# Minimum thermionic swing of an ideal Dirac-source transistor

## 1. Premises and conventions

The device is an n-type transistor: a graphene source, a MoS$_2$ channel with a gate-controlled barrier, and a drain. Energies are electron energies. $q>0$ is the elementary charge, $k$ is Boltzmann's constant, $T$ is the temperature of source and drain.

- $E_F$: Fermi level of the source.
- $E_D$: Dirac point of the source, with $E_D>E_F$ (p-doped graphene).
- $E_b$: top of the channel barrier.
- $V_D>0$: drain voltage against the source, so the drain Fermi level is $E_F-qV_D$.
- $V_G$: gate voltage against the source.

The ideal device is defined by six premises.

1. **Linear bands.** Source electrons obey $|E-E_D|=\hbar v_F\kappa$, where $\kappa$ is the length of the wave vector measured from the valley centre.
2. **Sharp barrier.** Every source mode is transmitted with probability 1 for $E>E_b$ and with probability 0 for $E<E_b$. The channel thus passes all modes that the source supplies above the barrier, and there is no tunnelling or scattering.
3. **Electron current over the barrier.** No other current path is present.
4. **Boltzmann occupation.** The occupation at energy $E$ is $e^{-(E-E_F)/kT}$ for the source and $e^{-(E-E_F+qV_D)/kT}$ for the drain. Section 9 replaces this premise by Fermi–Dirac occupation.
5. **Fixed source.** $E_D-E_F$ and $V_D$ do not change with $V_G$.
6. **Perfect gate control.** $dE_b=-q\,dV_G$. Section 8 relaxes this premise.

The swing is the gate voltage per decade of current at a point of the transfer curve,

$$S=\frac{dV_G}{d\log_{10}I}=\ln(10)\,\frac{I}{dI/dV_G}.$$

The position of the barrier is measured by the pure number

$$u=\frac{E_D-E_b}{kT}.$$

Positive $u$ means a barrier top below the Dirac point. By premises 5 and 6, $du=q\,dV_G/kT$.

## 2. Modes of the source

Let the source have width $W$ with periodic boundary conditions across it. The transverse wave numbers are then spaced by $2\pi/W$. At energy $E$ a propagating state needs $|\kappa_y|<\kappa$, an interval of length $2\kappa$. For each such $\kappa_y$ the two longitudinal wave numbers $\pm\sqrt{\kappa^2-\kappa_y^2}$ have opposite velocities, so one state moves towards the barrier.

Treat $\kappa_y$ as continuous, which presupposes a wide source. The count per spin and valley is $2\kappa/(2\pi/W)=W\kappa/\pi$. Two spins and two valleys give a factor 4:

$$M(E)=\frac{4W}{\pi\hbar v_F}\,|E-E_D|.$$

The mode number falls with energy below the Dirac point, vanishes at it, and rises above it.

## 3. Current over the barrier

With spin included in $M$, the Landauer formula for independent electrons and premise 2 give the magnitude of the current,

$$I=\frac{q}{h}\int_{E_b}^{\infty}M(E)\,[f_S(E)-f_D(E)]\,dE.$$

Under Boltzmann occupation the difference factorises:

$$f_S-f_D=e^{-(E-E_F)/kT}\left(1-e^{-qV_D/kT}\right).$$

The bracket does not depend on $E$ or $V_G$. It therefore scales the current and cancels from the swing.

## 4. Swing for an arbitrary mode number

Let $M$ be continuous and nonzero at $E_b$. Differentiating the integral with respect to its lower limit gives

$$\frac{dI}{dE_b}=-\frac{q}{h}\left(1-e^{-qV_D/kT}\right)M(E_b)\,e^{-(E_b-E_F)/kT}.$$

Perfect gate control turns this into $dI/dV_G=-q\,dI/dE_b$, which is positive. Insert it in the definition of $S$ and substitute $E=E_b+t\,kT$:

$$S=S_0\,\frac{\langle M\rangle}{M(E_b)},\qquad S_0=\ln(10)\frac{kT}{q},$$

$$\langle M\rangle=\int_0^\infty M(E_b+t\,kT)\,e^{-t}\,dt.$$

The weight $e^{-t}$ integrates to 1, so $\langle M\rangle$ is a mean of the mode number above the barrier.

Two consequences follow.

- A mode number independent of energy has $\langle M\rangle=M(E_b)$ and hence $S=S_0$. This value is called the thermal limit below.
- The swing lies below $S_0$ if and only if the mean mode number above the barrier is smaller than the mode number at its top.

## 5. Swing of the Dirac source

### Barrier top below the Dirac point, $u>0$

Here $E-E_D=(t-u)kT$, so $M\propto|t-u|$ and $M(E_b)\propto u$ with the same prefactor. Split the mean at the Dirac point, $t=u$.

Below the Dirac point, integration by parts gives

$$\int_0^u(u-t)e^{-t}dt=\Big[-(u-t)e^{-t}\Big]_0^u-\int_0^u e^{-t}dt=u-1+e^{-u}.$$

Above it, the substitution $t=u+x$ gives

$$\int_u^\infty(t-u)e^{-t}dt=e^{-u}\int_0^\infty x\,e^{-x}dx=e^{-u}.$$

Add the two parts and divide by $u$:

$$\boxed{\;\frac{S}{S_0}=r(u)=1-\frac1u+\frac{2e^{-u}}{u},\qquad u>0\;}$$

One of the two terms $e^{-u}/u$ comes from the cone below the Dirac point, the other from the cone above it.

### Barrier top above the Dirac point, $u<0$

Write $u=-w$ with $w>0$. Now $M\propto t+w$ for all $t\ge0$, and

$$\frac{S}{S_0}=\frac1w\int_0^\infty(t+w)e^{-t}dt=1+\frac1w>1.$$

A swing below the thermal limit therefore requires $u>0$.

### Barrier top at the Dirac point, $u=0$

The mode number at the barrier top vanishes while the current stays finite. Hence $dI/dV_G=0$ and the swing diverges.

### Range below the thermal limit

For $u>0$,

$$r(u)-1=\frac{2e^{-u}-1}{u}.$$

This is negative for $u>\ln2$ and positive for $0<u<\ln2$. The barrier top must lie more than $kT\ln2$ below the Dirac point. As $u\to\infty$, $r\to1$ from below. As $u\to0^+$, $r\to+\infty$.

## 6. The minimum

### Stationary point

Differentiate term by term:

$$r'(u)=\frac1{u^2}-\frac{2e^{-u}}{u}-\frac{2e^{-u}}{u^2}=\frac{1-2(1+u)e^{-u}}{u^2}.$$

With $g(u)=e^u-2(1+u)$ this reads

$$r'(u)=\frac{e^{-u}}{u^2}\,g(u).$$

The prefactor is positive, so $r'$ has the sign of $g$, and a stationary point $u_*$ obeys

$$e^{u_*}=2(1+u_*).$$

### Uniqueness and type

The derivative $g'(u)=e^u-2$ is negative below $\ln2$ and positive above it. Since $g(0)=-1$, $g$ stays negative up to $\ln2$. From there it rises strictly and tends to infinity, so it has one positive zero. At this zero $r'$ changes from negative to positive. Hence $u_*$ is the minimum over $u>0$. It lies above $\ln2$, where $r<1$, and the swing for $u\le0$ exceeds $S_0$ or diverges. The minimum therefore holds over all barrier positions.

### Locating the root

$g(1)=e-4<0$ and $g(2)=e^2-6>0$ give $1<u_*<2$. Rewrite the condition as a fixed-point equation,

$$u=\varphi(u)=\ln[2(1+u)].$$

On $[1,2]$ the map $\varphi$ rises from $\ln4$ to $\ln6$, both inside the interval. Its slope $1/(1+u)$ is at most $1/2$ there. Each iteration thus at least halves the distance to $u_*$. Starting from $u=1$, the first four iterates are 1.386, 1.563, 1.634 and 1.662. Continued to convergence, the root is

$u_*=$ 1.6783.

A closed form follows from $s=-(1+u_*)$. The condition becomes $e^{-s-1}=-2s$, or

$$s\,e^{s}=-\frac1{2e}.$$

Since $u_*>0$ requires $s<-1$, the lower real branch of the Lambert function applies:

$$u_*=-1-W_{-1}\!\left(-\frac{1}{2e}\right).$$

### Minimum value

The condition gives $2e^{-u_*}=1/(1+u_*)$. Insert this in $r$:

$$r_*=1-\frac1{u_*}+\frac{1}{u_*(1+u_*)}=1-\frac{1}{1+u_*}.$$

Therefore

$$\boxed{\;S_{\min}=\frac{u_*}{1+u_*}\,\ln(10)\,\frac{kT}{q}\;}$$

with $r_*=u_*/(1+u_*)=$ 0.6266.

The ratio $r_*$ contains no parameter of the device. Width, Fermi velocity, doping and drain voltage have cancelled under the stated premises. Temperature enters $S_{\min}$ through the factor $kT$.

The barrier position $u$ is varied in the figure, which shows the swing ratio $S/S_0=r(u)$ for Boltzmann occupation and perfect gate control. The curve drops steeply through the thermal limit at $u=\ln2$, reaches its minimum of 0.627 at $u_*$, and then climbs slowly back towards the limit from below.

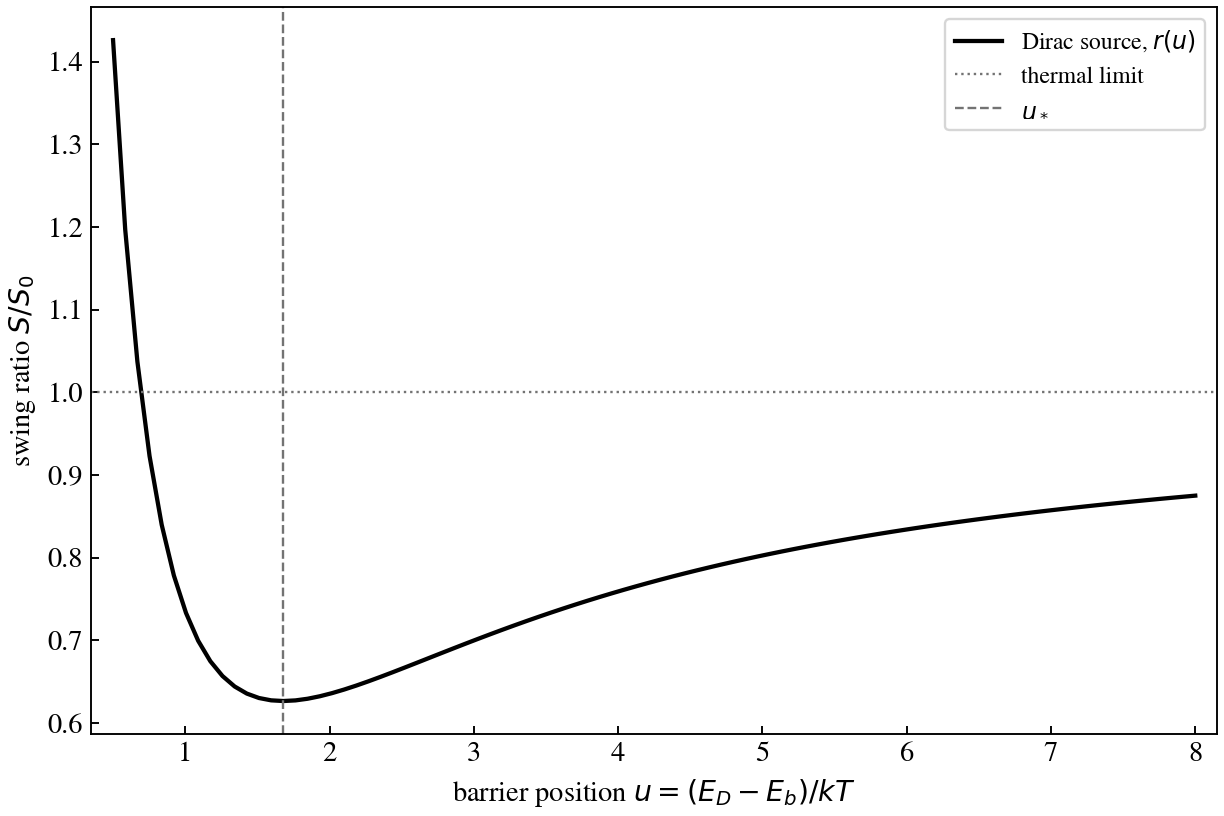

## 7. Properties of the minimum

### Current as a function of barrier position

Put $E=E_D+x\,kT$ in the current integral. Then $I=I_0\,J(u)$, where $I_0$ is independent of $V_G$ and, for $u>0$,

$$J(u)=\int_{-u}^{\infty}|x|e^{-x}dx=(u-1)e^u+2.$$

The second equality is the mean of Section 5 multiplied by $e^u$. Differentiation gives $J'(u)=u\,e^u$, and $J/J'$ reproduces $r(u)$.

### Share of current from above the Dirac point

The part $x>0$ contributes $\int_0^\infty xe^{-x}dx=1$ to $J$. At the minimum,

$$J(u_*)=u_*e^{u_*}r_*=u_*\cdot2(1+u_*)\cdot\frac{u_*}{1+u_*}=2u_*^2.$$

The share carried above the Dirac point is therefore $1/(2u_*^2)=$ 0.178.

### Curvature

Since $g(u_*)=0$, differentiating $r'=e^{-u}g/u^2$ leaves the term with $g'$:

$$r''(u_*)=\frac{1-2e^{-u_*}}{u_*^2}=\frac{1}{u_*(1+u_*)}.$$

Division by $r_*$ gives $r''(u_*)/r_*=1/u_*^2$. To second order in the displacement,

$$S\simeq S_{\min}\left[1+\frac12\left(\frac{u-u_*}{u_*}\right)^2\right].$$

### Swing averaged over a gate interval

Let the barrier move from $u_1$ to $u_2>u_1$. The gate voltage changes by $\Delta V_G=(kT/q)(u_2-u_1)$, and the average swing is

$$\bar S=\frac{\Delta V_G}{\log_{10}(I_2/I_1)}=S_0\,\frac{u_2-u_1}{\ln[J(u_2)/J(u_1)]}.$$

For $u_1>0$, $d\ln J/du=1/r\le1/r_*$, with equality at the single point $u_*$. Integration gives

$$\ln\frac{J(u_2)}{J(u_1)}<\frac{u_2-u_1}{r_*},\qquad\text{hence}\qquad \bar S>S_{\min}.$$

A current ratio of $10^n$ thus needs a gate interval larger than $nS_{\min}$.

The interval from $u_1=1$ to $u_2=3$ contains $u_*$ and has a short closed form. With $J(1)=2$ and $J(3)=2e^3+2$,

$$\frac{\bar S}{S_0}=\frac{2}{\ln(1+e^3)}.$$

## 8. Imperfect gate control

Replace premise 6 by $dE_b=-\eta q\,dV_G$ with a constant $0<\eta\le1$. The derivative $dI/dV_G$ is multiplied by $\eta$, so

$$S=\frac{S_0\,r(u)}{\eta},\qquad S_{\min}(\eta)=\frac{S_0\,r_*}{\eta}.$$

The optimal barrier position $u_*$ is unchanged. The minimum lies below $S_0$ if and only if $\eta>r_*$. With $\eta=1$ the result of Section 6 returns.

## 9. Fermi–Dirac occupation

Keep the other premises and use Fermi–Dirac functions in source and drain. Define $\epsilon=(E-E_F)/kT$ and $\nu=qV_D/kT$. Bringing the two functions to a common denominator gives

$$f_S-f_D=e^{-\epsilon}(1-e^{-\nu})\,\rho(\epsilon),$$

$$\rho(\epsilon)=\frac{1}{(1+e^{-\epsilon})(1+e^{-\epsilon-\nu})}.$$

Compared with Boltzmann occupation, the integrand has gained the factor $\rho$. Both denominators fall with $\epsilon$, so $\rho$ increases strictly with energy and stays below 1.

Let $\epsilon_b=(E_b-E_F)/kT$. Two changes enter the swing.

- The current integral is multiplied by a weighted mean of $\rho$ over $E>E_b$. This mean lies between $\rho(\epsilon_b)$ and 1.
- The derivative $dI/dV_G$ is multiplied by $\rho(\epsilon_b)$.

At equal $u\neq0$ the ratio of the Fermi–Dirac swing $S_{FD}$ to the Boltzmann swing $S$ therefore obeys

$$1<\frac{S_{FD}}{S}<\frac1{\rho(\epsilon_b)}=(1+e^{-\epsilon_b})(1+e^{-\epsilon_b-\nu}).$$

The left inequality shows that $S_{FD}>S_{\min}$ at every barrier position: the Boltzmann minimum remains a lower bound. The right inequality, evaluated at $u_*$, limits how far the swing there can lie above the bound.

## 10. Numerical illustration: graphene source and MoS$_2$ channel at 200 K

The channel enters through $E_b$ and through the premise of full transmission above it. The swing formula contains no material constant of MoS$_2$, so none is needed. The model source has an assumed Dirac-point height $E_D-E_F=$ 0.25 eV, and the drain voltage is set to 0.1 V. Gate control is perfect.

**Thermal scale.** $kT=$ 17.23 meV, so the thermal limit is $S_0=$ 39.68 mV per decade.

**Minimum.** Multiplication by $r_*$ gives

$S_{\min}=$ 24.87 mV per decade.

**Barrier position.** The minimum occurs with the barrier top $u_*kT=$ 28.9 meV below the Dirac point. The barrier top is then 221 meV above the Fermi level.

**Occupation.** At this position the bound of Section 9 gives $1/\rho(\epsilon_b)-1=$ 2.7 × 10⁻⁶. The Fermi–Dirac swing exceeds the Boltzmann value by a smaller fraction than this.

**Neighbouring barrier positions.** The formula for $r(u)$ gives:

| $u$ | $E_D-E_b$ (meV) | $S/S_0$ | $S$ (mV per decade) |
|---|---|---|---|
| $\ln2$ | 11.9 | 1 | 39.7 |
| 1 | 17.2 | 0.736 | 29.2 |
| $u_*$ | 28.9 | 0.627 | 24.9 |
| 2 | 34.5 | 0.635 | 25.2 |
| 3 | 51.7 | 0.700 | 27.8 |

**Finite gate interval.** Moving the barrier from $u=1$ to $u=3$ takes 34.5 mV at the gate and raises the current by 1.32 decades. The average swing over this interval is 26.0 mV per decade, or 0.656 of the thermal limit. It lies above $S_{\min}$, as Section 7 requires.

These values belong to the ideal model. Within it, the graphene source lowers the smallest swing at 200 K from 39.7 to 24.9 mV per decade.